\section*{Five changes to a gas of hard spheres}

\textbf{Lecturer.} Take a dilute gas of spin-polarised atomic hydrogen between 1 and 10 K, with every atom in the same electronic and nuclear spin state. The atom consists of two fermions, so we treat it as a boson, of mass $m=1.008$ amu. Model the interaction by hard spheres: the potential is infinite when two centres are closer than $\sigma$ and zero otherwise. The diameter $\sigma=3.5$ \AA{} is assumed, so the numbers below belong to this model. The second virial coefficient $B$ is defined by the expansion of the pressure in the number density, $p=nk_BT(1+Bn+\dots)$, and it has a part $B_{\mathrm{ex}}$ that comes from the exchange of two identical atoms. Starting from $T_0=4$ K, predict the sign and size of the response of $B_{\mathrm{ex}}$ to each of these changes, made one at a time.

\begin{itemize}
\item[(a)] The temperature is doubled.
\item[(b)] The temperature is halved.
\item[(c)] The diameter is multiplied by $f=1.1$.
\item[(d)] Hydrogen is replaced by fully polarised deuterium, of mass 2.014 amu, with the same core.
\item[(e)] The electron spins stay polarised, but the two spin states of the proton are equally populated.
\end{itemize}

\textbf{Student.} The ideal Bose gas has $B_{\mathrm{ex}}=-\Lambda^3/2^{5/2}$, with the thermal wavelength
\begin{equation}
\Lambda=\frac{h}{\sqrt{2\pi mk_BT}} .
\end{equation}
At $T_0$ this is 8.69 \AA, more than twice the diameter, so two wave packets overlap even with the core between them. I would keep the ideal value. Then (a) multiplies $B_{\mathrm{ex}}$ by $2^{-3/2}$, (b) multiplies it by $2^{3/2}$, and (c) does nothing.

\textbf{Lecturer.} Overlap does not settle it, because exchange requires the atoms to trade places. Put $\beta=1/k_BT$, and let $\eta=+1$ for bosons and $\eta=-1$ for fermions. In a large volume $V$ the partition functions of one and two atoms give
\begin{equation}
Z_1=\frac{V}{\Lambda^3},\qquad Z_2=\frac12\,\mathrm{Tr}\left[(1+\eta\hat P)e^{-\beta H}\right],\qquad B=-V\left(\frac{Z_2}{Z_1^2}-\frac12\right),
\label{eq:B}
\end{equation}
where $\hat P$ swaps the atoms. The term with $\hat P$ is $B_{\mathrm{ex}}$, and the rest is the direct part $B_{\mathrm{dir}}$. The swap leaves the centre of mass alone, and that motion, of mass $2m$, contributes $2^{3/2}V/\Lambda^3$. It reverses the relative coordinate $\mathbf r$, whose mass is $\mu=m/2$. Hence
\begin{equation}
B_{\mathrm{ex}}=-\eta\sqrt2\,\Lambda^3X,\qquad X=\int d^3r\,\langle-\mathbf r|e^{-\beta H_{\mathrm{rel}}}|\mathbf r\rangle .
\end{equation}
Without a core the matrix element is $2^{-3/2}\Lambda^{-3}\exp(-2\pi r^2/\Lambda^2)$, and its integral is $X=1/8$. Define the suppression factor $S=8X$, so that
\begin{equation}
B_{\mathrm{ex}}=-\eta\,\frac{\Lambda^3}{2^{5/2}}\,S .
\label{eq:Bex}
\end{equation}
Your prediction amounts to $S=1$.

\section*{The sign of each response}

\textbf{Student.} Repulsion raises the pressure and boson exchange lowers it. Could a large core make $S$ negative?

\textbf{Lecturer.} No. By the Feynman--Kac formula the matrix element is a sum over paths $\mathbf r(u)$ that run from $\mathbf r$ to $-\mathbf r$ in the imaginary time $0\le u\le\beta\hbar$, each with the weight $e^{-W}$, where
\begin{equation}
W=\frac{\mu}{2\hbar}\int_0^{\beta\hbar}\left|\frac{d\mathbf r}{du}\right|^2du .
\label{eq:W}
\end{equation}
The core deletes the paths that enter $r<\sigma$ and leaves the other weights unchanged. All weights are positive, so $S$ is the fraction of the free exchange weight that avoids the core. It lies between 0 and 1, and it falls as $\sigma$ grows, because a larger core deletes more paths. The sign of $B_{\mathrm{ex}}$ is therefore that of $-\eta$, whatever the diameter.

Now measure lengths in units of $\Lambda$ and $u$ in units of $\beta\hbar$. The mass and the temperature drop out of $W$, and the core has the radius $\sigma/\Lambda$. Thus $S$ is a decreasing function of the single variable $\sigma/\Lambda$. Heating, a heavier atom and a larger core all lower $S$, and the first two lower $\Lambda^3$ as well. So $|B_{\mathrm{ex}}|$ falls in (a), (c) and (d) and rises in (b).

\section*{The size, from the shortest path}

\textbf{Student.} That gives directions, but the deleted fraction could still be small when $\Lambda$ exceeds $\sigma$.

\textbf{Lecturer.} Then find the cheapest path that survives. By the Cauchy--Schwarz inequality, a path of length $L$ has
\begin{equation}
W\ge\frac{\mu L^2}{2\beta\hbar^2}=\frac{\pi L^2}{2\Lambda^2},
\end{equation}
with equality at constant speed. Without a core $L$ can be as small as we like, by starting near $\mathbf r=0$. With a core, the direction of $\mathbf r$ has to turn through an angle of at least $\pi$ while $r\ge\sigma$. Therefore $L\ge\pi\sigma$, and half a great circle on the core attains this length. The least value of $W$ is
\begin{equation}
A=\frac{\pi^3}{2}\left(\frac{\sigma}{\Lambda}\right)^2=\frac{T}{T_*},\qquad k_BT_*=\frac{4\hbar^2}{\pi^2m\sigma^2}.
\label{eq:A}
\end{equation}

\textbf{Student.} Two touching spheres need to move by just $\sigma$ each to trade places. That changes $\mathbf r$ by $2\sigma$, not by $\pi\sigma$.

\textbf{Lecturer.} Along that straight line they would pass through each other. To stay apart, each moves on a half circle of radius $\sigma/2$ about the centre of mass. Each then contributes $m(\pi\sigma/2)^2/2\beta\hbar^2$ to $W$, and the two contributions add up to $A$.

In units of $\sigma$ and $\beta\hbar$ the set of allowed paths is fixed, and $W$ is $A$ times a fixed functional. Laplace's principle for Brownian paths (Schilder's theorem) then says that the logarithm of the total weight is asymptotic to minus the least $W$, provided that paths strictly inside the allowed region approach this least value. Half circles of radius slightly above $\sigma$ do so. The free Gaussian cuts off distant end points, and the normalisation supplies a power of $A$, whose logarithm grows more slowly than $A$. The result is Lieb's law,
\begin{equation}
\ln S=\ln\frac{|B_{\mathrm{ex}}|}{\Lambda^3/2^{5/2}}\sim-A=-\frac{\pi^3}{2}\left(\frac{\sigma}{\Lambda}\right)^2\qquad(\Lambda/\sigma\to0),
\label{eq:lieb}
\end{equation}
where $\sim$ means that the ratio of the two sides tends to 1.

Your comparison of $\Lambda$ with $\sigma$ missed the factor $\pi^3/2$. The exponent reaches 1 already at $\Lambda/\sigma=3.94$, which for our model is $T_*=1.59$ K. At $T_0$ it is $A_0=2.51$.

\textbf{Student.} Then I can express all the small responses through one number. Since $A\propto m\sigma^2T$ and $\Lambda^3\propto(mT)^{-3/2}$, I define $\kappa=-d\ln S/d\ln A$ and obtain from \eqref{eq:Bex}
\begin{equation}
d\ln|B_{\mathrm{ex}}|=-\left(\frac32+\kappa\right)(d\ln T+d\ln m)-2\kappa\,d\ln\sigma .
\label{eq:resp}
\end{equation}
As a first estimate I put $S=e^{-A}$, which gives $\kappa=A$. For a finite change, with primes on the new values, the ratio $R=B_{\mathrm{ex}}'/B_{\mathrm{ex}}$ is then
\begin{equation}
R=\frac{\eta'}{\eta}\left(\frac{\Lambda'}{\Lambda}\right)^3\frac{S(A')}{S(A_0)}\approx\frac{\eta'}{\eta}\left(\frac{\Lambda'}{\Lambda}\right)^3e^{-(A'-A_0)} .
\label{eq:R}
\end{equation}
In (a), $A'=2A_0$ and $R\approx2^{-3/2}e^{-A_0}=0.0287$. In (b), $A'=A_0/2$ and $R\approx2^{3/2}e^{A_0/2}=9.93$. These are not reciprocals, because doubling $T$ shifts $A$ twice as far as halving it does. In (c), $\Lambda$ is unchanged and $R\approx e^{-(f^2-1)A_0}=0.590$.

\textbf{Lecturer.} In (d) the mass ratio $q=1.998$ enters where the factor 2 entered in (a), since $\Lambda$ and $A$ contain $m$ and $T$ through their product. But a deuterium atom consists of three fermions, so $\eta'=-1$. The exchange term turns from negative to positive, with $R\approx-q^{-3/2}e^{-(q-1)A_0}=-0.0289$.

Change (e) leaves the paths alone. Let $g$ spin states be equally populated, with a core that does not depend on spin. Then $Z_1$ gains a factor $g$ and the direct trace a factor $g^2$. The exchange trace gains the number of product spin states that the swap leaves unchanged, which is $g$. By \eqref{eq:B}, $B_{\mathrm{dir}}$ stays the same and $B_{\mathrm{ex}}$ is divided by $g$. Here $g=2$, so $R=1/2$ at every temperature and diameter.

\section*{The cost of staying near the wall}

\textbf{Student.} I do not trust my estimates. Equation \eqref{eq:lieb} allows any correction to $\ln S$ that grows more slowly than $A$, and $A_0$ is far from infinite. Besides, your best path lies on the wall, where every wave function vanishes.

\textbf{Lecturer.} Your second objection identifies the next term. Separate the motion into radial and angular parts. The swap multiplies a state of angular momentum $l$ by $(-1)^l$ and leaves the radius unchanged, so $X$ is a sum over closed radial paths $r(u)>\sigma$. Along such a path the centrifugal energy contributes the factor $e^{-l(l+1)t}$, where
\begin{equation}
t=\frac{\hbar}{2\mu}\int_0^{\beta\hbar}\frac{du}{r(u)^2}\le\frac{(\pi/2)^2}{A}.
\end{equation}
Poisson summation turns the sum over $l$ for this path into
\begin{equation}
\sum_{l=0}^\infty(-1)^l(2l+1)e^{-l(l+1)t}=e^{t/4}\left(\frac{\pi}{t}\right)^{3/2}\sum_{\nu=0}^\infty(-1)^\nu(2\nu+1)e^{-(2\nu+1)^2(\pi/2)^2/t}.
\end{equation}
For large $A$, $t$ is small and the right side tends to its $\nu=0$ term, with $e^{t/4}\to1$. On the wall, where $t=(\pi/2)^2/A$, that term is $8(A/\pi)^{3/2}e^{-A}$, and we recover the exponent of \eqref{eq:lieb}.

Now lift the path by putting $r=\sigma+z$. To first order in $z/\sigma$ we have $(\pi/2)^2/t=A(1+2\bar z/\sigma)$, where $\bar z$ is the average of $z$ along the path. The longer way round therefore acts as a linear potential that pulls the path towards the wall. The sum over closed radial paths becomes the trace of $e^{-\beta H_z}$, with
\begin{equation}
\beta H_z=-\frac{(\pi\sigma/2)^2}{A}\frac{d^2}{dz^2}+\frac{2A}{\sigma}z,\qquad z>0,
\end{equation}
and with wave functions that vanish at $z=0$. The lowest state is the Airy function $\mathrm{Ai}(z/w-a_1)$, where $-a_1$ is the first zero of $\mathrm{Ai}$, $a_1=2.338$, and the width is $w=(\sigma/2)(\pi/A)^{2/3}$. Its eigenvalue, which we call the wall term, is $a_1(\pi^2A)^{1/3}$.

The higher eigenvalues exceed it by amounts that grow as $A^{1/3}$. The terms of second order in $z/\sigma$ change the exponent by an amount of order $A(w/\sigma)^2\propto A^{-1/3}$, and the prefactor changes by a fraction of order $w/\sigma$. All three corrections vanish as $A\to\infty$, so $S=8X$ approaches
\begin{equation}
S_{\mathrm{as}}=64\left(\frac{A}{\pi}\right)^{3/2}\exp\left[-A-a_1(\pi^2A)^{1/3}\right].
\label{eq:as}
\end{equation}
In \eqref{eq:Bex} the powers of $\Lambda$ then cancel, leaving
\begin{equation}
B_{\mathrm{ex}}\simeq-\eta\,4\pi^3\sigma^3\exp\left[-A-a_1(\pi^2A)^{1/3}\right].
\end{equation}

\textbf{Student.} At $T_0$ the wall term is 6.82, against $A_0=2.51$. Even at 10 K it is the larger of the two, 9.25 against 6.28. How can the smaller term predict anything?

\textbf{Lecturer.} A response depends on the slope of $\ln S$. Differentiating \eqref{eq:as} gives a second estimate,
\begin{equation}
\kappa_{\mathrm{as}}=A+\frac{a_1}{3}(\pi^2A)^{1/3}-\frac32 .
\end{equation}
The wall term enters with one third of its value, and the prefactor offsets part of that. At $T_0$ the two additions together come to 0.773, which is less than $A_0$, and $\kappa_{\mathrm{as}}=3.28$. Their sum is positive for $A>(9/2a_1)^3/\pi^2=0.722$, where $9/2a_1$ stands for $9/(2a_1)$. Changes (a) to (d) all stay in that range, so I predict that each response is stronger than your first estimate.

\section*{The calculation at finite $A$}

\textbf{Student.} That is still an expansion for large $A$. I want a calculation that does not assume it.

\textbf{Lecturer.} Use the Beth--Uhlenbeck formula. The core has no bound states, and it changes the density of radial states at wave number $k$ by $\pi^{-1}d\delta_l/dk$, where $\delta_l$ is the phase shift. Outside the core the radial function is $j_l(kr)\cos\delta_l-y_l(kr)\sin\delta_l$, with the spherical Bessel functions $j_l$ and $y_l$. It vanishes at $r=\sigma$, so $\tan\delta_l=j_l(x)/y_l(x)$ with $x=k\sigma$. The Wronskian $j_ly_l'-j_l'y_l=1/x^2$ gives $d\delta_l/dx=-1/M_l$, where
\begin{equation}
M_l(x)=x^2\left(j_l^2+y_l^2\right)=\sum_{s=0}^{l}\frac{(l+s)!\,(2s)!}{(l-s)!\,(s!)^2}\,\frac{1}{(2x)^{2s}} .
\end{equation}
The Boltzmann exponent is $\beta\hbar^2k^2/2\mu=(\pi x/2)^2/A$. Adding the change in each partial wave, with its sign $(-1)^l$, to the free value $X=1/8$, we find
\begin{equation}
S=1-\frac8\pi\sum_{l=0}^\infty(-1)^l(2l+1)J_l,\qquad J_l=\int_0^\infty\frac{e^{-(\pi x/2)^2/A}}{M_l(x)}\,dx .
\label{eq:sum}
\end{equation}
This holds for hard spheres at any $A$. We evaluate the integrals numerically for $l\le12$. At 10 K, the largest $A$ in the following table, the next two terms change $S$ by less than 0.01 percent.

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $A$ & $-\ln S$ & $-(\ln S)/A$ & $S/S_{\mathrm{as}}$\\
\hline
1 & $0.628$ & $1.80$ & $2.86$ & $3.98$\\
2 & $1.26$ & $2.92$ & $2.33$ & $2.61$\\
4 & $2.51$ & $4.88$ & $1.94$ & $1.87$\\
8 & $5.02$ & $8.38$ & $1.67$ & $1.44$\\
10 & $6.28$ & $10.04$ & $1.60$ & $1.35$
\end{tabular}
\end{center}

Both of the last two columns decrease from row to row and remain above their limit of 1. At $T_0$ the fraction of the exchange weight that survives is 0.758 percent, and $B_{\mathrm{ex}}=-0.880$ \AA$^3$ replaces your ideal value of $-116$ \AA$^3$.

Summing the partial waves in \eqref{eq:sum} gives $S$ at every temperature from 1 to 10 K, and the plot compares it with the two estimates on a logarithmic scale, for hydrogen with $\sigma=3.5$ \AA. The sum is well below your ideal value $S=1$ even at $T_*$, and as the temperature rises it falls ever further below $e^{-A}$. It stays above $S_{\mathrm{as}}$ but draws closer to it, the ratio dropping from 3.98 to 1.35 across this range.

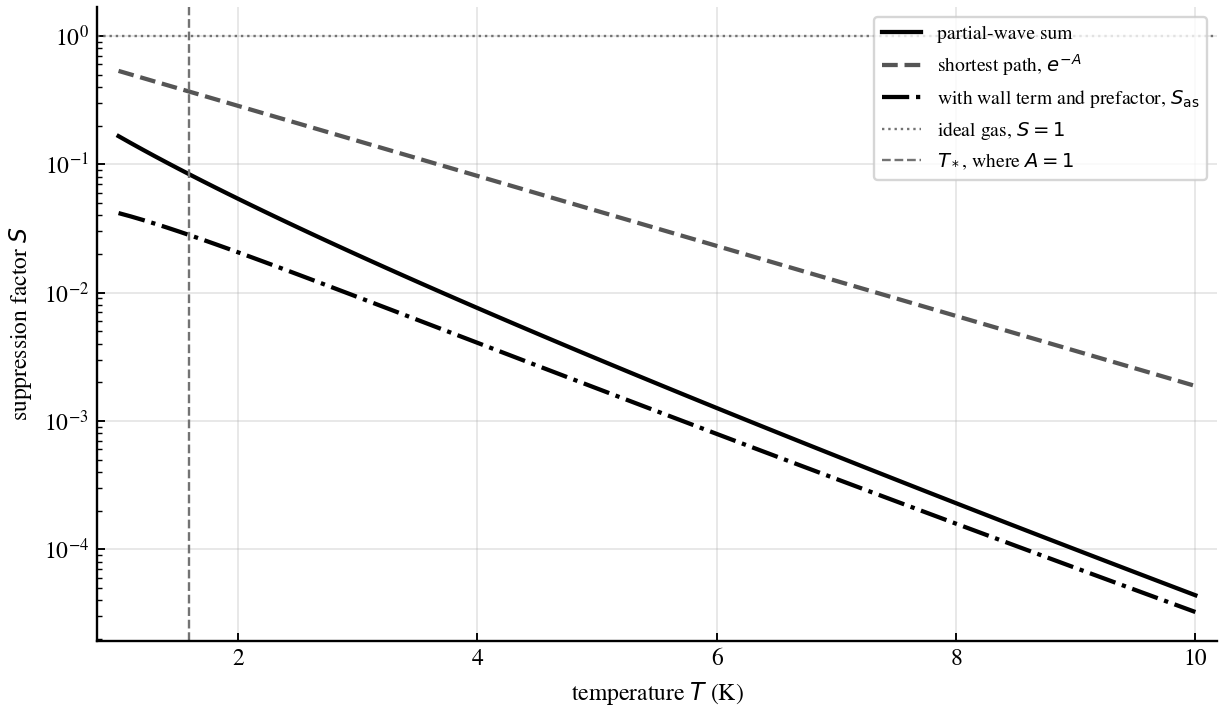

\textbf{Student.} Then I insert each of the four forms of $S$ in the first equality of \eqref{eq:R}, add the spin result, and get these ratios $R$.

\begin{center}
\begin{tabular}{lcccc}
Change & $S=1$ & $S=e^{-A}$ & $S=S_{\mathrm{as}}$ & Sum \eqref{eq:sum}\\
\hline
(a) $T$ doubled & $0.354$ & $0.0287$ & $0.0138$ & $0.0107$\\
(b) $T$ halved & $2.83$ & $9.93$ & $14.3$ & $20.1$\\
(c) larger core & $1$ & $0.590$ & $0.502$ & $0.464$\\
(d) deuterium & $-0.354$ & $-0.0289$ & $-0.0139$ & $-0.0108$\\
(e) two spin states & $1/2$ & $1/2$ & $1/2$ & $1/2$
\end{tabular}
\end{center}

Every direction is as predicted, and in (a) to (d) the response grows stronger from each column to the next. The larger core, which I expected to do nothing, more than halves the exchange term. Still, $e^{-A}$ overestimates $S$ at $T_0$ by a factor of 10.7, and none of its ratios is off by that much.

\textbf{Lecturer.} In a ratio, the part of the error common to both states cancels. The shortest path, together with the factor $\Lambda^3$, accounts for 78 percent of $\ln R$ in (a), 77 percent in (b) and 69 percent in (c). With \eqref{eq:as} these shares become 94, 89 and 90 percent.

For small changes, differentiate \eqref{eq:sum} under the integral. At $T_0$ this gives $\kappa=3.71$, above both estimates. By \eqref{eq:resp}, $|B_{\mathrm{ex}}|$ then falls by 5.21 percent for each percent of temperature or mass, and by 7.42 percent for each percent of the assumed diameter, to first order in the change.

\section*{What the pressure does}

\textbf{Student.} Row (d) still bothers me. Polarised fermions have no $s$ wave, yet you use the same function $S$ for them, with its $l=0$ term.

\textbf{Lecturer.} The direct part contains that term too. In \eqref{eq:B} its free contribution cancels the $1/2$, and what remains is the sum over the same phase shifts without the alternating sign:
\begin{equation}
B_{\mathrm{dir}}=\frac{\sqrt2\,\Lambda^3}{\pi}\sum_{l=0}^\infty(2l+1)J_l .
\end{equation}
Adding \eqref{eq:Bex}, with $S$ from \eqref{eq:sum}, gives for a single spin state
\begin{equation}
B=-\eta\,\frac{\Lambda^3}{2^{5/2}}+\frac{\sqrt2\,\Lambda^3}{\pi}\sum_{l=0}^\infty(2l+1)\left[1+\eta(-1)^l\right]J_l .
\end{equation}
The even waves cancel for fermions and the odd waves for bosons. At equal mass, diameter and temperature, the two values of $B$ differ by $2|B_{\mathrm{ex}}|$, so the core suppresses the whole difference between the statistics at this order in the density.

\textbf{Student.} For hydrogen, then, heating removes a negative term, and $B$ should rise in (a).

\textbf{Lecturer.} The direct part responds as well. In (a), $B_{\mathrm{ex}}$ rises by 0.871 \AA$^3$, while $B_{\mathrm{dir}}$ falls from 519 to 351 \AA$^3$, so $B$ falls. After the change, $B_{\mathrm{dir}}$ is still 3.91 times the classical hard-sphere value $2\pi\sigma^3/3$, whereas $|B_{\mathrm{ex}}|$ is 0.010 percent of that value. At 8 K the model gas thus has a quantum correction to $B$ larger than the classical value itself, and exchange supplies less than a thousandth of that correction.